\section*{Comments on the idempotency sum rule and the bounds on the bond order}

The comments are attached to the following statement. For an orthogonal basis at $T=0$, the relation $P^2=2P$ for the density matrix $P$ gives the sum rule
\begin{equation}
\sum_{j\neq i}|\Theta_{ij}|^2=N_i(2-N_i),
\label{sum}
\end{equation}
and the pair bounds
\begin{equation}
|\Theta_{ij}|\le\min\left(\sqrt{N_iN_j},\ \sqrt{(2-N_i)(2-N_j)}\right),
\label{pair}
\end{equation}
and hence $z$ equivalent bonds from a half-filled orbital obey
\begin{equation}
|\Theta|\le z^{-1/2}.
\label{zb}
\end{equation}

\subsection*{Comments on the terms}

\paragraph{At ``orthogonal basis''.} The basis is a finite set of orthonormal orbitals $|i\rangle$, and the occupied orbitals lie in its span:
\begin{equation}
|\psi_n\rangle=\sum_i c_{in}|i\rangle,\qquad \sum_i c_{in}^*c_{im}=\delta_{nm}.
\label{orth}
\end{equation}

\paragraph{At ``$T=0$''.} This is taken to mean a closed shell of independent electrons. Each $\psi_n$ holds two electrons of opposite spin or none, and no level is partly filled. The density matrix, summed over spin, is
\begin{equation}
P_{ij}=2\sum_{n\ \mathrm{occ}}c_{in}c_{jn}^*.
\label{P}
\end{equation}

\paragraph{At ``$N_i$'' and ``$\Theta_{ij}$''.} The orbital population is $N_i=P_{ii}$, and the bond order is $\Theta_{ij}=P_{ij}$ for $i\neq j$. The factor 2 for spin is inside both. To see what this normalisation measures, take the combinations $(|i\rangle\pm|j\rangle)/\sqrt2$. Their populations are
\begin{equation}
N_\pm=\frac{N_i+N_j}{2}\pm\mathrm{Re}\,\Theta_{ij},
\end{equation}
so for real orbitals $\Theta_{ij}=(N_+-N_-)/2$. Two electrons in the plus combination and none in the minus combination give $\Theta_{ij}=1$.

\paragraph{At ``$j\neq i$''.} The sum runs over every other orbital of the basis. It includes orbitals on the same atom and orbitals on atoms that have no direct coupling to $i$.

\subsection*{First derivation: the rows of the density matrix}

\paragraph{At ``$P^2=2P$''.} Insert (\ref{P}) twice and sum over the intermediate orbital $k$ with (\ref{orth}):
\begin{equation}
(P^2)_{ij}=4\sum_{n,m}c_{in}\left(\sum_k c_{kn}^*c_{km}\right)c_{jm}^*
=4\sum_n c_{in}c_{jn}^*=2P_{ij}.
\label{idem}
\end{equation}
The matrix that is idempotent in the strict sense is $P/2$, the projector on the occupied space.

\paragraph{At ``gives the sum rule''.} Since $P$ is Hermitian, $P_{ik}P_{ki}=|P_{ik}|^2$. The diagonal element of (\ref{idem}) therefore states the squared length of row $i$:
\begin{equation}
\sum_k|P_{ik}|^2=2N_i.
\label{row}
\end{equation}
The term $k=i$ is $N_i^2$. Moving it to the right leaves $2N_i-N_i^2$, which is (\ref{sum}).

\paragraph{At the first bound.} The off-diagonal element of (\ref{idem}) is an inner product of two rows. The Cauchy--Schwarz inequality with the lengths from (\ref{row}) gives
\begin{equation}
|\Theta_{ij}|=\frac12\left|\sum_kP_{ik}P_{jk}^*\right|
\le\frac12\sqrt{2N_i}\sqrt{2N_j}=\sqrt{N_iN_j}.
\end{equation}

\paragraph{At the second bound.} Let $Q=2-P$, where 2 stands for twice the unit matrix. Then
\begin{equation}
Q^2=4-4P+P^2=4-2P=2Q.
\end{equation}
Thus $Q$ is Hermitian and obeys the same relation as $P$. Its diagonal elements are $2-N_i$ and its off-diagonal elements are $-\Theta_{ij}$. The argument for the first bound, repeated for $Q$, gives $|\Theta_{ij}|\le\sqrt{(2-N_i)(2-N_j)}$. Both bounds hold at once, so the smaller one can be taken, and (\ref{pair}) follows.

\paragraph{At ``min''.} The squares of the two bounds differ by
\begin{equation}
(2-N_i)(2-N_j)-N_iN_j=2(2-N_i-N_j).
\end{equation}
The first bound is the smaller one when the pair holds fewer than two electrons, and the second when it holds more. At $N_i+N_j=2$ they coincide.

\paragraph{At ``hence''.} The step to (\ref{zb}) uses the sum rule. The pair bounds at $N_i=N_j=1$ give $|\Theta|\le1$ whatever $z$ is. Let $z$ terms of (\ref{sum}) have the same magnitude $|\Theta|$. The other terms are not negative, so
\begin{equation}
z|\Theta|^2\le N_i(2-N_i)=1-(N_i-1)^2\le1.
\label{zproof}
\end{equation}
This is (\ref{zb}). The last step holds for every population, so half filling is not needed for the inequality. It is needed for equality, together with the vanishing of all other elements in the row.

\paragraph{At ``$\le$''.} Equality does occur. Take a central orbital coupled by $-t$, with $t>0$, to $z$ neighbours of the same energy that are not coupled to each other. The orbital with amplitude $1/\sqrt2$ at the centre and $1/\sqrt{2z}$ on each neighbour has the energy $-t\sqrt z$ relative to that common energy. The remaining levels lie at zero and at $+t\sqrt z$. With two electrons in the lowest level, the centre has $N=1$ and
\begin{equation}
\Theta=2\,\frac{1}{\sqrt2}\,\frac{1}{\sqrt{2z}}=z^{-1/2}.
\end{equation}

\subsection*{Second derivation: counting electrons}

This route does not multiply density matrices. It asks how the occupations of two orbitals are correlated in the many-electron state.

\paragraph{The state.} Consider the $M$ electrons of one spin. They form a Slater determinant of the occupied orbitals,
\begin{equation}
\Psi=\frac{1}{\sqrt{M!}}\sum_\pi\mathrm{sgn}(\pi)\prod_{a=1}^{M}\psi_{\pi(a)}(a).
\end{equation}
The number of these electrons in orbital $i$ is $n_i=\sum_aA_i(a)$, where $A_i=|i\rangle\langle i|$ acts on electron $a$. Define
\begin{equation}
\rho_{ij}=\sum_{n\ \mathrm{occ}}c_{in}c_{jn}^*,\qquad p_i=\langle n_i\rangle=\rho_{ii}.
\end{equation}
The two spins contribute equally, so $N_i=2p_i$ and $\Theta_{ij}=2\rho_{ij}$.

\paragraph{The pair average.} In $\langle A_i(1)A_j(2)\rangle$ the orbitals of electrons $3,\dots,M$ must agree on both sides, because the $\psi_n$ are orthonormal. Two permutations on the right then match a given one on the left: the same permutation, and the one with the orbitals of electrons 1 and 2 exchanged, which carries a minus sign. Each ordered pair $(m,n)$ of different orbitals occurs $(M-2)!$ times. There are $M(M-1)$ ordered pairs of electrons, so the prefactors cancel:
\begin{equation}
\sum_{a\neq b}\langle A_i(a)A_j(b)\rangle=\sum_{m,n}\left(|c_{im}|^2|c_{jn}|^2-c_{im}^*c_{in}c_{jn}^*c_{jm}\right)
=p_ip_j-|\rho_{ij}|^2.
\label{wick}
\end{equation}
The terms $m=n$ vanish by themselves and may be included. For $M=1$ both sides are zero.

\paragraph{Different orbitals.} For $i\neq j$ the product $A_iA_j$ on one electron is zero. The left side of (\ref{wick}) is then $\langle n_in_j\rangle$, and the covariance of the two occupations is
\begin{equation}
\langle n_in_j\rangle-p_ip_j=-|\rho_{ij}|^2.
\label{cov}
\end{equation}
A bond order thus measures how strongly an electron in $i$ excludes an electron of the same spin from $j$.

\paragraph{The same orbital.} For $i=j$ the right side of (\ref{wick}) is zero. What remains of $n_i^2$ is $\sum_aA_i(a)^2=n_i$. Hence $\langle n_i^2\rangle=p_i$, and the variance is $p_i(1-p_i)$.

\paragraph{The sum rule.} The basis is complete in the space of the model, so $\sum_jn_j=M$, a fixed number. A fixed number has no covariance with $n_i$:
\begin{equation}
0=\sum_j\left(\langle n_in_j\rangle-p_ip_j\right)=p_i(1-p_i)-\sum_{j\neq i}|\rho_{ij}|^2.
\label{count}
\end{equation}
Multiplication by 4 turns $4p_i(1-p_i)$ into $N_i(2-N_i)$ and $4|\rho_{ij}|^2$ into $|\Theta_{ij}|^2$. This is (\ref{sum}).

\paragraph{The two bounds.} By the Pauli principle each $n_i$ has the values 0 and 1, and $n_i$ and $n_j$ commute. The probability that both orbitals are filled and the probability that both are empty cannot be negative:
\begin{equation}
\langle n_in_j\rangle=p_ip_j-|\rho_{ij}|^2\ge0,
\end{equation}
\begin{equation}
\langle(1-n_i)(1-n_j)\rangle=(1-p_i)(1-p_j)-|\rho_{ij}|^2\ge0.
\end{equation}
Multiplied by 4, these are the squares of the two bounds in (\ref{pair}). The first is reached when the two orbitals are never filled together by electrons of one spin, the second when they are never empty together.

\paragraph{Equivalent bonds.} A variable with the values 0 and 1 has a variance of at most $1/4$, since $p(1-p)=1/4-(p-1/2)^2$. If $z$ covariances are equal, (\ref{count}) gives $z|\rho|^2\le1/4$. With $\Theta=2\rho$ this is (\ref{zb}).

\subsection*{What each route assumes}

\paragraph{Both routes.} The basis is orthonormal, the occupied orbitals lie in its span, and the two spins occupy the same spatial orbitals. With an overlap matrix $S$, the orthonormality of the $\psi_n$ reads $\sum_{kl}c_{kn}^*S_{kl}c_{lm}=\delta_{nm}$. The calculation in (\ref{idem}) then yields $PSP=2P$, whose diagonal is no longer a sum of squares of bond orders.

\paragraph{First route.} It assumes that every orbital holds two electrons or none. It uses neither the antisymmetry of the many-electron state nor probabilities. Its premise can be relaxed. Let the orthonormal orbitals $\psi_n$, now a complete set, have occupations $0\le f_n\le1$ per spin, so that $P_{ij}=2\sum_nf_nc_{in}c_{jn}^*$. Then $(P^2)_{ii}=4\sum_nf_n^2|c_{in}|^2$, and
\begin{equation}
N_i(2-N_i)-\sum_{j\neq i}|\Theta_{ij}|^2=4\sum_nf_n(1-f_n)|c_{in}|^2\ge0.
\label{frac}
\end{equation}
The sum rule becomes an upper bound, and (\ref{zb}) survives. The pair bounds survive too: apply the Cauchy--Schwarz inequality to the vectors $\sqrt{f_n}\,c_{in}$ for the first, and to $\sqrt{1-f_n}\,c_{in}$ for the second. A partly filled degenerate level whose electrons are shared equally among its orbitals has $0<f_n<1$ even at $T=0$. This is why the closed shell was named as a premise.

\paragraph{Second route.} It assumes a single determinant for each spin, the Pauli principle and a fixed number of electrons. The fixed number alone makes the covariances sum to zero. The determinant is what identifies each covariance with $-|\rho_{ij}|^2$.

\subsection*{Four bonds on one atom: a model of silane}

\paragraph{At ``$z$ equivalent bonds''.} The number $z$ counts bonds from one orbital, not from one atom. A model of the process gas silane, SiH$_4$, shows the difference. The silicon atom carries one $s$ and three $p$ orbitals. Four hydrogen orbitals $h_k$ lie in the directions $g_k/\sqrt3$ with
\begin{equation}
g_1=(1,1,1),\quad g_2=(1,-1,-1),\quad g_3=(-1,1,-1),\quad g_4=(-1,-1,1).
\end{equation}
Eight electrons are present. The assumed orbital energies are $E_s=-13$ eV, $E_p=-6$ eV and $E_h=-10$ eV. The assumed couplings to a hydrogen orbital are $b_s=-4$ eV for $s$ and $b_p=-4.5$ eV for a $p$ orbital that points at it. Hydrogen orbitals are assumed not to couple to each other. All values below are the model's.

\paragraph{Reduction to pairs.} The orthonormal combinations
\begin{equation}
\eta_s=\frac12\sum_kh_k,\qquad \eta_\mu=\frac12\sum_kg_{k\mu}h_k,\qquad \mu=x,y,z,
\end{equation}
couple to one silicon orbital each, with strengths $v_s=2b_s$ and $v_p=2b_p/\sqrt3$. For $a=s$ or $p$ let $\delta_a=(E_a-E_h)/2$ and $R_a=\sqrt{\delta_a^2+v_a^2}$. Measured from its mean energy, each two-by-two block has the eigenvalues $\pm R_a$. The four lower levels lie below the four upper ones and take the eight electrons. Each block of $P$ is then the unit matrix minus the shifted Hamiltonian divided by $R_a$:
\begin{equation}
N_a=1-\frac{\delta_a}{R_a},\qquad P_{a\eta}=-\frac{v_a}{R_a},\qquad P_{\eta\eta}=2-N_a.
\end{equation}
Each hydrogen orbital has the weight $\pm1/2$ in $\eta$. The bond order of a silicon orbital with each hydrogen orbital therefore has the magnitude
\begin{equation}
\Theta_a=\frac{|v_a|}{2R_a}=\frac12\sqrt{N_a(2-N_a)}\le\frac12.
\label{half}
\end{equation}
This is the case $z=4$ of (\ref{zproof}).

\paragraph{Change to hybrids.} The orbital $\chi_k=\frac12(s+\sum_\mu g_{k\mu}p_\mu)$ points at $h_k$. Because $b_s$ and $b_p$ are both negative, the contributions to its bond order with $h_k$ add up:
\begin{equation}
\Theta_{\chi h}=\frac12(\Theta_s+3\Theta_p),\qquad N_\chi=\frac14(N_s+3N_p),\qquad N_h=2-N_\chi.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
silicon orbital & $N$ & $N(2-N)$ & bond order with $h_k$ (magnitude)\\
\hline
$s$ & 1.18 & 0.966 & 0.491\\
$p_\mu$ & 0.641 & 0.871 & 0.467\\
$\chi_k$ & 0.777 & 0.950 & 0.946\\
\hline
\end{tabular}
\end{center}

The $s$ and $p$ orbitals divide their sums among four bonds and stay below $1/2$. The hybrid $\chi_k$ directs its row mainly at one partner, and its bond order exceeds $1/2$. The state is the same in both descriptions. What has changed is the row of $P$ to which the sum rule is applied.

The plot below shows the bound $\sqrt{N(2-N)/z}$ from (\ref{zproof}) against the orbital population for $z=1$, 2 and 4, together with the three bond orders of the table, at the orbital energies and couplings assumed above. Each bound is highest at half filling, where it equals $z^{-1/2}$. The points for $s$ and $p_\mu$ lie on the curve for $z=4$, and the point for $\chi_k$ lies just below the curve for $z=1$.

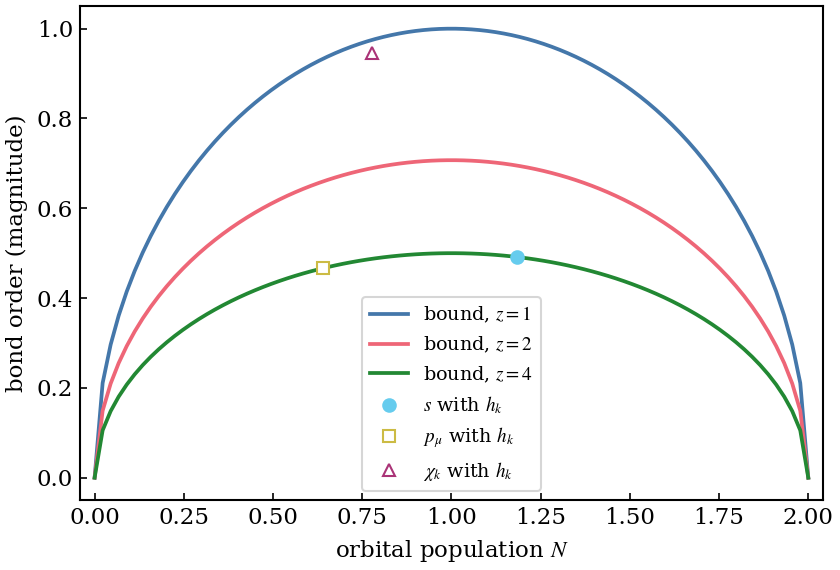

\paragraph{At the pair bounds, once more.} Since $N_\chi+N_h=2$, the two bounds in (\ref{pair}) coincide at $\sqrt{N_\chi N_h}=0.975$. The value $\Theta_{\chi h}=0.946$ lies below it. The gap is accounted for by the rest of the hydrogen row. With $g_k\cdot g_l=-1$ for $k\neq l$, the bond order of $h_k$ with another hybrid is $(\Theta_s-\Theta_p)/2$, and with another hydrogen orbital it is $(N_p-N_s)/4$. The sum rule for $h_k$ reads
\begin{equation}
N_h(2-N_h)=\Theta_{\chi h}^2+3\left(\frac{\Theta_s-\Theta_p}{2}\right)^2+3\left(\frac{N_p-N_s}{4}\right)^2.
\end{equation}
The three terms are 0.894, 4.62 × 10⁻⁴ and 0.0554. The last one belongs to hydrogen pairs whose coupling is zero in the model, so a sum over coupled neighbours alone would miss it.